# Van Hove line shapes M0 to M3

**Premises.** I take independent electrons, a filled valence band $v$ and an empty conduction band $c$, both spin degenerate, and vertical, spin-conserving transitions driven by a spatially uniform field. I write $E=\hbar\omega$ and $E_{cv}(\mathbf k)=E_c-E_v$. Response amplitudes carry the time factor $e^{-i\omega t}$, so absorption means $\varepsilon_2=\operatorname{Im}\varepsilon>0$. Square roots and logarithms are principal values.

## 1. From absorption to the joint density of states

For a field $F_0\cos\omega t$ along a unit vector $\hat{\mathbf u}$, the perturbation is $(e/m)\mathbf A\cdot\mathbf p$ with a vector potential of amplitude $F_0/\omega$. Its absorbing part has the matrix element $eF_0P/(2m\omega)$ in magnitude, where $P=|\langle c|\hat{\mathbf u}\cdot\mathbf p|v\rangle|$.

Fermi's golden rule gives the transition rate. Multiplying it by $\hbar\omega$ and equating the absorbed power per volume to $\tfrac12\omega\varepsilon_0\varepsilon_2F_0^2$, I get

$$\varepsilon_2=\frac{\pi e^2\hbar^2}{\varepsilon_0m^2E^2}\int\frac{2\,d^3k}{(2\pi)^3}\,P^2\,\delta(E_{cv}-E).$$

Near the critical energy $E_r$ I take $P^2/E^2$ as constant. Then $\varepsilon_2=KJ(E)$, with

$$K=\frac{\pi e^2\hbar^2P^2}{\varepsilon_0m^2E_r^2},\qquad J(E)=\int_{E_{cv}=E}\frac{2\,dS}{(2\pi)^3|\nabla_{\mathbf k}E_{cv}|}.$$

The surface form follows from $d^3k=dS\,dE_{cv}/|\nabla_{\mathbf k}E_{cv}|$. Its integrand diverges where the gradient vanishes.

## 2. Counting states near a 3D critical point

At a nondegenerate critical point the first nonconstant terms are quadratic. In principal axes I keep

$$E_{cv}=E_r+\sum_{i=1}^{3}s_i\frac{\hbar^2k_i^2}{2\mu_i},\qquad s_i=\pm1,\quad \mu_i>0.$$

Here $\mu_i$ is the magnitude of a reduced mass and $r$ is the number of negative $s_i$. Setting $k_i=\sqrt{2\mu_i}\,q_i/\hbar$ and $x=E-E_r$ gives

$$J=\frac{2}{(2\pi)^3}\frac{\sqrt{8\mu_1\mu_2\mu_3}}{\hbar^3}N_r(x),\qquad N_r(x)=\int d^3q\;\delta\Big(x-\sum_i s_iq_i^2\Big).$$

**M0.** The volume with $q^2<x$ is $\tfrac{4\pi}{3}x^{3/2}$. Its derivative is $N_0=2\pi\sqrt x$ for $x>0$, and $N_0=0$ for $x<0$.

**M1.** Let axis 3 carry the negative mass. I restrict the quadratic region to $|q_3|<Q$ and let it extend far enough in $\rho^2=q_1^2+q_2^2$ to contain the surface $\rho^2=x+q_3^2$. Since $dq_1dq_2$ integrates to $\pi\,d(\rho^2)$, each $q_3$ with $x+q_3^2>0$ contributes $\pi$. For $|x|<Q^2$,

$$N_1=2\pi Q\quad(x>0),\qquad N_1=2\pi\big(Q-\sqrt{-x}\big)\quad(x<0).$$

**M2 and M3.** Reversing every $s_i$ reverses $x$, so $N_2(x)=N_1(-x)$ and $N_3(x)=N_0(-x)$.

Apart from a constant, $N_r=2\pi n_r$, with

| Point | $n_r$ for $x<0$ | $n_r$ for $x>0$ |
|---|---|---|
| M0 | $0$ | $\sqrt{x}$ |
| M1 | $-\sqrt{-x}$ | $0$ |
| M2 | $0$ | $-\sqrt{x}$ |
| M3 | $\sqrt{-x}$ | $0$ |

In 3D, then, $J$ stays finite at the critical point, while its slope diverges on one side.

## 3. From $\varepsilon_2$ to the complex function

Causality gives the Kramers–Kronig relation, which for $E$ in the upper half-plane reads

$$\varepsilon(E)=1+\frac1\pi\int_0^\infty\varepsilon_2(E')\left[\frac1{E'-E}+\frac1{E'+E}\right]dE'.$$

I introduce a constant broadening $\Gamma>0$ by evaluating this at $E+i\Gamma$. In the first term this replaces the delta function by a Lorentzian of half width $\Gamma$.

Let $z=E-E_r+i\Gamma$. I choose a window $|E'-E_r|<W$ with $W<E_r$ and assume that the rest of the Brillouin zone contributes an analytic density there. Energies outside the window and the term $1/(E'+E)$ are analytic in $z$ near $z=0$. What remains is

$$G(z)=\frac1\pi\int_{-W}^{W}\frac{n(x)}{x-z}\,dx,$$

whose imaginary part tends to $n(x)$ as $z$ approaches the real axis from above.

**Matching rule.** Let $n$ be real and integrable, and continuous except perhaps at $x=0$, where it may jump or diverge logarithmically. Suppose $F$ is analytic in the upper half-plane near $0$, its imaginary part tends to the same $n(x)$ for $x\ne0$, and that part grows at most logarithmically at $0$. Then $G-F$ has zero imaginary part on both sides of $0$. Schwarz reflection continues it to a punctured disc. Logarithmic growth of the imaginary part excludes negative powers in the Laurent series, so $G-F$ is analytic at $0$.

A real density $b(x)$ that is analytic at $x=0$ is matched by $F=ib(z)$, so it adds background and no singularity.

For the square roots I need the boundary values $\sqrt z\to\sqrt x$ for $x>0$ and $\sqrt z\to i\sqrt{-x}$ for $x<0$. Comparing with the table gives

$$F_0=i\sqrt z,\quad F_1=-\sqrt z,\quad F_2=-i\sqrt z,\quad F_3=\sqrt z,$$

that is, $F_r=i^{\,r+1}\sqrt z$.

I can check two cases with explicit integrals. Substituting $x=u^2$ for M0 and $x=-u^2$ for M1 gives

$$\frac1\pi\int_0^W\frac{\sqrt x}{x-z}dx=i\sqrt z+\frac2\pi\left[\sqrt W-\sqrt z\,\operatorname{artanh}\sqrt{z/W}\right],$$

$$-\frac1\pi\int_{-W}^0\frac{\sqrt{-x}}{x-z}dx=-\sqrt z+\frac2\pi\left[\sqrt W+\sqrt z\,\arctan\sqrt{z/W}\right].$$

Both brackets contain even powers of $\sqrt z$ alone, so they are analytic for $|z|<W$.

## 4. The 3D result

The analytic background has a Taylor series in $z$. Its linear term vanishes faster than $\sqrt z$, so to leading order I keep a complex constant $C$. For $g$ equivalent points with the same mean $P^2$,

$$\boxed{\varepsilon(E)=C+A\,i^{\,r+1}(E-E_r+i\Gamma)^{1/2},\qquad r=0,1,2,3}$$

$$A=\frac{gK}{2\pi^2\hbar^3}\sqrt{8\mu_1\mu_2\mu_3}.$$

The amplitude is therefore proportional to the square root of the absolute product of the reduced masses, at fixed $gK$.

## 5. The 2D result

Now I let $E_{cv}$ be independent of $k_3$ over a length $L$ in reciprocal space, and let $r$ count the negative masses among the other two axes. The same scaling gives

$$J=\frac{2L}{(2\pi)^3}\frac{2\sqrt{\mu_1\mu_2}}{\hbar^2}N_r(x),\qquad N_r(x)=\int d^2q\;\delta\Big(x-\sum_i s_iq_i^2\Big).$$

For M0, the area $\pi x$ gives $N_0=\pi$ above the critical energy and zero below. For M2 the two sides are exchanged. For the saddle M1, with $|q_2|<Q$ and $|x|<Q^2$, integrating over $q_1$ leaves

$$N_1=\int_{x+q_2^2>0}\frac{dq_2}{\sqrt{x+q_2^2}}=-\ln|x|+2\ln\!\left(Q+\sqrt{Q^2+x}\right).$$

The last term is analytic at $x=0$. I measure energies inside logarithms in a fixed unit, whose choice changes $C$ alone.

Approaching the real axis from above, $\ln(-z)$ tends to $\ln|x|$ for $x<0$ and to $\ln|x|-i\pi$ for $x>0$. The matching functions are thus $-\ln(-z)$, $-i\ln(-z)$ and $+\ln(-z)$ for $r=0,1,2$. Hence

$$\boxed{\varepsilon(E)=C-A_{2}\,i^{\,r}\ln(E_r-E-i\Gamma),\qquad A_{2}=\frac{gKL\sqrt{\mu_1\mu_2}}{2\pi^3\hbar^2}}$$

## 6. Illustration: a model for the Ge E2 region

I model the E2 structure of Ge by an isolated set of 3D critical points. All parameters are assumed: $E_r=$ 4.4 eV, $\Gamma=$ 0.1 eV, $g=$ 6, two transverse reduced masses of magnitude 0.3 $m$, one longitudinal reduced mass of magnitude 0.5 $m$, and $P^2/m=$ 5 eV. The results belong to this model.

In M1 the longitudinal mass is negative; in M2 the two transverse masses are. The magnitudes agree, so both cases have the same $A$:

$$A\sqrt\Gamma=\frac{gK}{2\pi^2\hbar^3}\sqrt{8\mu_1\mu_2\mu_3\Gamma}=\text{3.07}.$$

To distinguish them I differentiate twice, which removes the constant $C$:

$$\frac{d^2\varepsilon}{dE^2}=-\frac A4\,i^{\,r+1}z^{-3/2}.$$

With $z=|z|e^{i\varphi}$, I have $|z|=\Gamma/\sin\varphi$ and $E-E_r=\Gamma\cot\varphi$, where $0<\varphi<\pi$. For M1,

$$\frac{d^2\varepsilon_2}{dE^2}=-\frac{A}{4\Gamma^{3/2}}\sin^{3/2}\!\varphi\,\sin\frac{3\varphi}2.$$

Its stationary points satisfy $\sin(5\varphi/2)=0$, so $\varphi=2\pi/5$ or $4\pi/5$. The first gives a negative value and the second a positive one, while the function vanishes at both ends. The minimum is at $\varphi=2\pi/5$.

For M2, $\sin(3\varphi/2)$ is replaced by $-\cos(3\varphi/2)$. The stationary condition becomes $\cos(5\varphi/2)=0$, and the negative value is at $\varphi=3\pi/5$. The minima are therefore at

$$E_{\min}=E_r\pm\Gamma\cot\frac{2\pi}5,$$

with the plus sign for M1 and the minus sign for M2. In numbers, the M1 minimum is at 4.432 eV and the M2 minimum at 4.368 eV, a separation of 65.0 meV. Both have the depth

$$\left.\frac{d^2\varepsilon_2}{dE^2}\right|_{\min}=-\frac{A\sqrt\Gamma}{4\Gamma^2}\sin^{5/2}\frac{2\pi}5=\text{−67.6}\ \mathrm{eV^{-2}}.$$

Thus, at equal $E_r$, $\Gamma$ and $A$, the factor $i^{\,r+1}$ moves the minimum from one side of the critical energy to the other.

The M1 and M2 spectra are mirror images about $E_r$: M1 has its deep minimum just above the critical energy and a weaker maximum below it, and M2 the reverse. The curves show $d^2\varepsilon_2/dE^2$ against $E$ for the model, with $E_r=$ 4.4 eV, $\Gamma=$ 0.1 eV and $A\sqrt\Gamma=$ 3.07 held fixed.

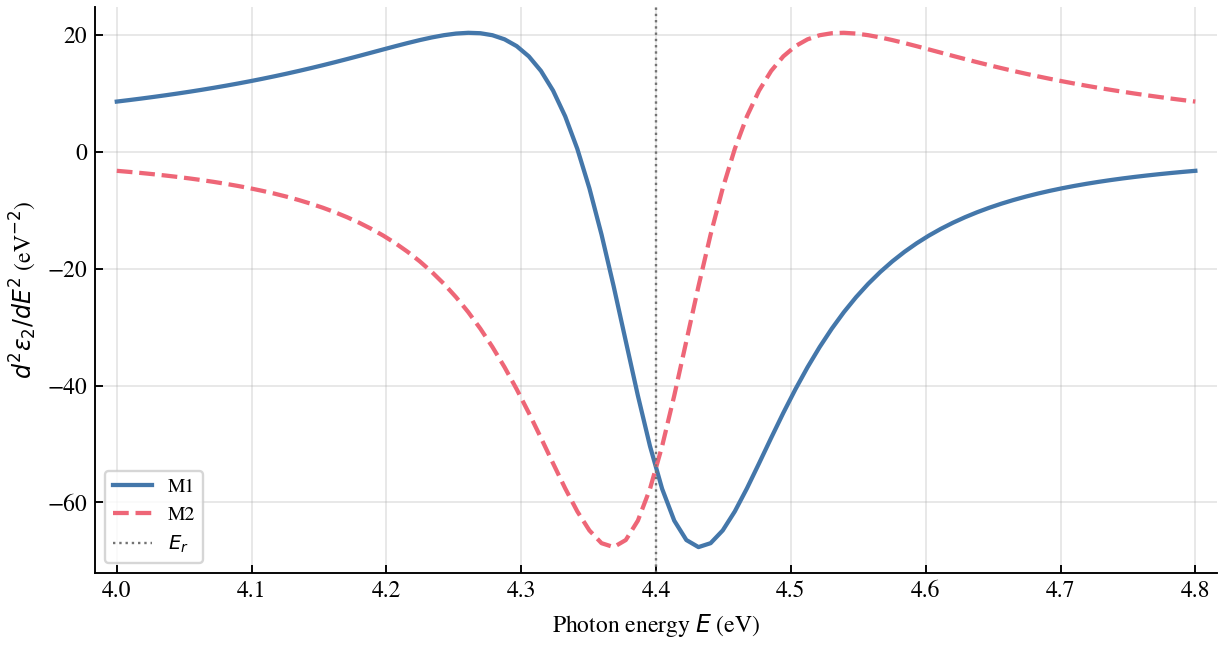

